Dear colleague,

The spectrum of a free electron recombining with a hole on a neutral acceptor, the e–A⁰ line, carries both the acceptor binding energy $E_A$ and the electron temperature $T_e$. Below I derive Eagles' line shape for it, then the peak and the width, and finally put in numbers for Mg in GaN, whose line you have near 3.27 eV.

## Premises and conventions

1. The conduction and valence bands are parabolic and isotropic, with their extrema at $\mathbf k=0$, a gap $E_g$, and positive effective masses $m_e$ and $m_h$. There is one valence band.
2. The acceptor is hydrogenic. Its ionised core has charge $-e$, and the crystal screens it with a constant relative permittivity $\varepsilon$.
3. The free electron is a Bloch wave undistorted by the neutral acceptor.
4. The electrons are nondegenerate and have a temperature $T_e$. The kinetic energy $E=\hbar^2k^2/2m_e$ is counted from the conduction-band edge $E_c$, so the occupation is $f(E)=\exp[(\mu-E_c-E)/kT_e]$, where $\mu$ is their quasi-Fermi level.
5. No phonon is emitted or absorbed. The photon wave vector is set to zero, the interband momentum matrix element is independent of $\mathbf k$, and the refractive index is constant across the line.
6. The acceptors emit independently of one another, and no emitted light is reabsorbed.

In $kT_e$ the letter $k$ is Boltzmann's constant; standing alone it is the wave number.

Let $P(h\nu)$ be the number of photons emitted per unit time and per unit photon energy. The line shape I shall derive is $I(h\nu)=P(h\nu)/h\nu$, up to a constant factor. If your spectrometer gives photon counts $P_\lambda$ per unit vacuum wavelength, corrected for its response, then $P=P_\lambda\,|d\lambda/d(h\nu)|\propto\lambda^2P_\lambda$. Since $1/h\nu\propto\lambda$, the quantity to plot is $I\propto\lambda^3P_\lambda$.

## The bound state

A hole of mass $m_h$ in the field of the ionised acceptor obeys

$$-\frac{\hbar^2}{2m_h}\nabla^2\varphi-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\varphi=-E_A\varphi .$$

Try the normalised function $\varphi(r)=e^{-r/a}/\sqrt{\pi a^3}$. Differentiation gives

$$\nabla^2\varphi=\varphi''+\frac{2}{r}\varphi'=\left(\frac1{a^2}-\frac{2}{ar}\right)\varphi .$$

The equation holds at every $r$ if the constant terms and the $1/r$ terms match separately:

$$E_A=\frac{\hbar^2}{2m_ha^2},\qquad \frac{\hbar^2}{m_ha}=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.$$

The function has no node, so it is the ground state. Eliminating $m_h$ gives a relation for the radius that we shall need at the end:

$$a=\frac{e^2}{8\pi\varepsilon_0\varepsilon E_A}.$$

For the optical transition it is convenient to speak of electrons throughout. An electron in the valence band has kinetic energy $-\hbar^2q^2/2m_h$ and is repelled by the acceptor core. Its effective Hamiltonian is therefore minus that of the hole, with the same eigenfunctions. Hence $\varphi$ is also the envelope of a one-electron state $|A\rangle$ at energy $E_A$ above the valence-band edge. On a neutral acceptor this state is empty, and the conduction electron falls into it. Energy conservation then reads

$$h\nu=E_g-E_A+E .$$

## The wave vectors contained in the bound state

In effective-mass theory the state is a superposition of valence Bloch states in a crystal of volume $V$,

$$|A\rangle=\frac1{\sqrt V}\sum_{\mathbf q}F(q)\,|v,\mathbf q\rangle,\qquad F(q)=\int\varphi(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,$$

with the sum over $\mathbf q$ extended to all wave vectors. Integrating over the angles first leaves

$$F(q)=\frac{4\pi}{q}\int_0^\infty r\sin(qr)\,\varphi(r)\,dr .$$

The remaining integral follows from $\int_0^\infty e^{-sr}\sin(qr)\,dr=q/(s^2+q^2)$. Differentiating with respect to $s$ and changing the sign gives $\int_0^\infty r\,e^{-sr}\sin(qr)\,dr=2sq/(s^2+q^2)^2$. With $s=1/a$ this equals $2qa^3/(1+q^2a^2)^2$, so

$$F(q)=\frac{8\sqrt\pi\,a^{3/2}}{(1+q^2a^2)^2},\qquad |F(q)|^2=\frac{64\pi a^3}{(1+q^2a^2)^4}.$$

The normalisation survives the transformation: $\int|F(q)|^2\,d^3q/(2\pi)^3=1$.

## The matrix element

The momentum operator has the translational symmetry of the lattice, so it connects Bloch states of equal wave vector and no others. For light polarised along $\hat{\mathbf e}$,

$$\langle v,\mathbf q|\hat{\mathbf e}\cdot\mathbf p|c,\mathbf k\rangle=\delta_{\mathbf q\mathbf k}\,\hat{\mathbf e}\cdot\mathbf p_{vc}.$$

The sum over $\mathbf q$ in $|A\rangle$ therefore collapses to one term:

$$\langle A|\hat{\mathbf e}\cdot\mathbf p|c,\mathbf k\rangle=\frac{F(k)}{\sqrt V}\,\hat{\mathbf e}\cdot\mathbf p_{vc}.$$

The transition is vertical in $\mathbf k$. An electron of any $\mathbf k$ can recombine, with a probability set by the share of that wave vector in the bound state.

Now express the share through energies. From $k^2=2m_eE/\hbar^2$ and $a^2=\hbar^2/(2m_hE_A)$,

$$k^2a^2=\frac{m_eE}{m_hE_A},\qquad |F(k)|^2\propto\left[1+\frac{m_eE}{m_hE_A}\right]^{-4}.$$

The fourth power is thus the squared Fourier transform of a 1s envelope.

## Summing over the electrons

In Fermi's golden rule the squared vector potential of one photon mode is proportional to $1/\nu$, and the number of modes per unit photon energy is proportional to $\nu^2$. Their product leaves one factor $\nu$. By premise 5 the sums over polarisation, photon direction and spin contribute a constant. One electron in state $\mathbf k$ thus emits at the rate

$$w_{\mathbf k}=C\,h\nu\,\frac{|F(k)|^2}{V},$$

where $C$ does not depend on $\mathbf k$ or $\nu$. For one neutral acceptor,

$$P(h\nu)=\sum_{\mathbf k}f(E_k)\,w_{\mathbf k}\,\delta(h\nu-E_g+E_A-E_k),\qquad E_k=\frac{\hbar^2k^2}{2m_e}.$$

Replace the sum by $V\int4\pi k^2\,dk/(2\pi)^3$. The volume cancels, and the change of variable

$$k^2\,dk=\frac12\left(\frac{2m_e}{\hbar^2}\right)^{3/2}\sqrt{E_k}\;dE_k$$

lets the delta function set $E_k=E=h\nu-(E_g-E_A)$. Dividing by $h\nu$ and dropping constants, among them $e^{(\mu-E_c)/kT_e}$, we arrive at

$$\boxed{\,I(h\nu)\propto\sqrt E\;e^{-E/kT_e}\left[1+\frac{m_eE}{m_hE_A}\right]^{-4},\quad E=h\nu-(E_g-E_A)>0\,}$$

and $I=0$ for $E<0$, because every transition releases at least $E_g-E_A$.

## Where the peak lies

Measure energy in thermal units and collect the material parameters in one number:

$$x=\frac{E}{kT_e},\qquad \beta=\frac{m_e\,kT_e}{m_hE_A},\qquad \ln I=\tfrac12\ln x-x-4\ln(1+\beta x)+\text{const}.$$

The derivative is

$$\frac{d\ln I}{dx}=\frac1{2x}-1-\frac{4\beta}{1+\beta x}.$$

Set it to zero and multiply by $2x(1+\beta x)$:

$$2\beta x^2+(2+7\beta)x-1=0 .$$

For $\beta>0$ the product of the two roots is $-1/(2\beta)$, which is negative. There is then one positive root, and the line has one maximum:

$$x_p=\frac{2}{2+7\beta+\sqrt{(2+7\beta)^2+8\beta}} .$$

For $\beta\to0$ it tends to $\tfrac12$, so that the peak is at

$$h\nu_p=E_g-E_A+\tfrac12kT_e .$$

To first order in $\beta$ the root is $x_p=\tfrac12-2\beta$. The bracket moves the peak to lower energy.

## How wide the line is

Take the bracket equal to one first. The maximum of $\sqrt x\,e^{-x}$ is $1/\sqrt{2e}$, where $e$ is the base of natural logarithms, and the half-maximum points satisfy

$$\sqrt x\,e^{-x}=\frac{1}{2\sqrt{2e}} .$$

The left side rises from zero up to $x=\tfrac12$ and falls back towards zero beyond it, so there is one solution on each side. Numerically they are $x_1=$ 0.0509 and $x_2=$ 1.85. The full width at half maximum is

$$\Delta_0=w_0\,kT_e,\qquad w_0=x_2-x_1,$$

with $w_0=$ 1.80.

Now let $\beta$ be small but not zero. At fixed $x$, $\ln(1+\beta x)=\beta x$ to first order in $\beta$, and therefore

$$I\propto\sqrt x\;e^{-(1+4\beta)x}.$$

This is the previous function with a rescaled argument. To this order the line keeps its form but imitates a lower temperature $T^*$:

$$\frac1{kT^*}=\frac1{kT_e}+\frac{4m_e}{m_hE_A},\qquad T^*=\frac{T_e}{1+4\beta}.$$

Its width is $w_0kT^*$, and its peak lies $\tfrac12kT^*$ above $E_g-E_A$, in agreement with $x_p=\tfrac12-2\beta$. "Bracket near one" thus has a definite meaning for the peak and the width: $4\beta\ll1$.

The same caution applies to a temperature taken from the high-energy side. The boxed formula gives

$$\frac{d}{dE}\ln\frac{I}{\sqrt E}=-\frac1{kT_e}-\frac{4m_e}{m_hE_A+m_eE}.$$

A plot of $\ln(I/\sqrt E)$ is steeper than $1/kT_e$, and reading its slope as an inverse temperature gives too low a $T_e$. Plotting $\ln\{I\,[1+m_eE/(m_hE_A)]^4/\sqrt E\}$ instead gives a straight line of slope $-1/kT_e$.

## Numbers for Mg in GaN

Let the crystal and its electrons both be at 300 K. The compiled gap at this temperature is 3.44 eV (Wing 2021). The compiled static dielectric constant along $c$ is 10.4 (Ioffe Institute, 300 K), and the isotropic model uses it for all directions. Two parameters are assumed: a binding energy $E_A=$ 0.18 eV, chosen to put the line near yours, and an electron mass $m_e=$ 0.2 $m_0$, with $m_0$ the free-electron mass. The results below are those of this model.

The hole mass is no longer free, because the hydrogenic relations fix it. They give first the radius and then the mass:

- $a=e^2/(8\pi\varepsilon_0\varepsilon E_A)=$ 0.385 nm
- $m_h=\hbar^2/(2E_Aa^2)=$ 1.43 $m_0$

With $kT_e=$ 25.9 meV the parameter of the bracket is $\beta=$ 0.0201, so $4\beta=$ 0.0803. The threshold $E_g-E_A$ is at 3.260 eV. Solving the half-maximum condition with and without the bracket gives these energies above threshold:

| Quantity | Bracket set to one | Full formula |
|---|---|---|
| Peak (meV) | 12.9 | 12.0 |
| Lower half-maximum point (meV) | 1.3 | 1.2 |
| Upper half-maximum point (meV) | 47.7 | 44.3 |
| Full width at half maximum (meV) | 46.4 | 43.0 |

The full formula puts the peak of $I$ at $h\nu_p=$ 3.272 eV. At the peak the bracket factor $(1+\beta x_p)^{-4}$ is 0.964, and at the upper half-maximum point it has fallen to 0.874. The upper side of the line is therefore suppressed more than the peak, which narrows the line.

The two curves nearly coincide on the steep low-energy side and separate on the long high-energy side, where the full formula lies lower. They show $I$ with and without the bracket against the energy $E$ above threshold, each divided by its own maximum, and the horizontal line marks half maximum. Held fixed are $T_e=$ 300 K, $E_A=$ 0.18 eV, $m_e=$ 0.2 $m_0$ and $m_h=$ 1.43 $m_0$.

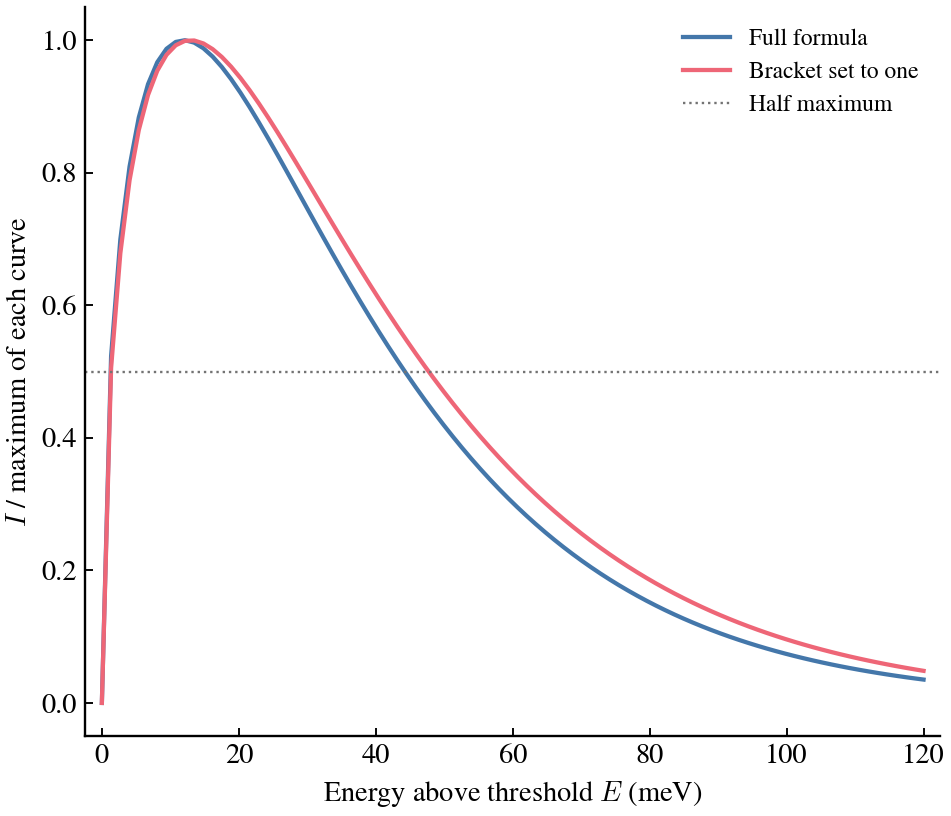

If you divided the full-formula width by $w_0k$, you would infer an electron temperature of 278 K instead of 300 K. The first-order expression $T_e/(1+4\beta)$ gives 278 K. For the binding energy, use

$$E_A=E_g-h\nu_p+x_p\,kT_e .$$

Taking $E_g-h\nu_p$ alone would make the acceptor in this model too shallow by 12.0 meV.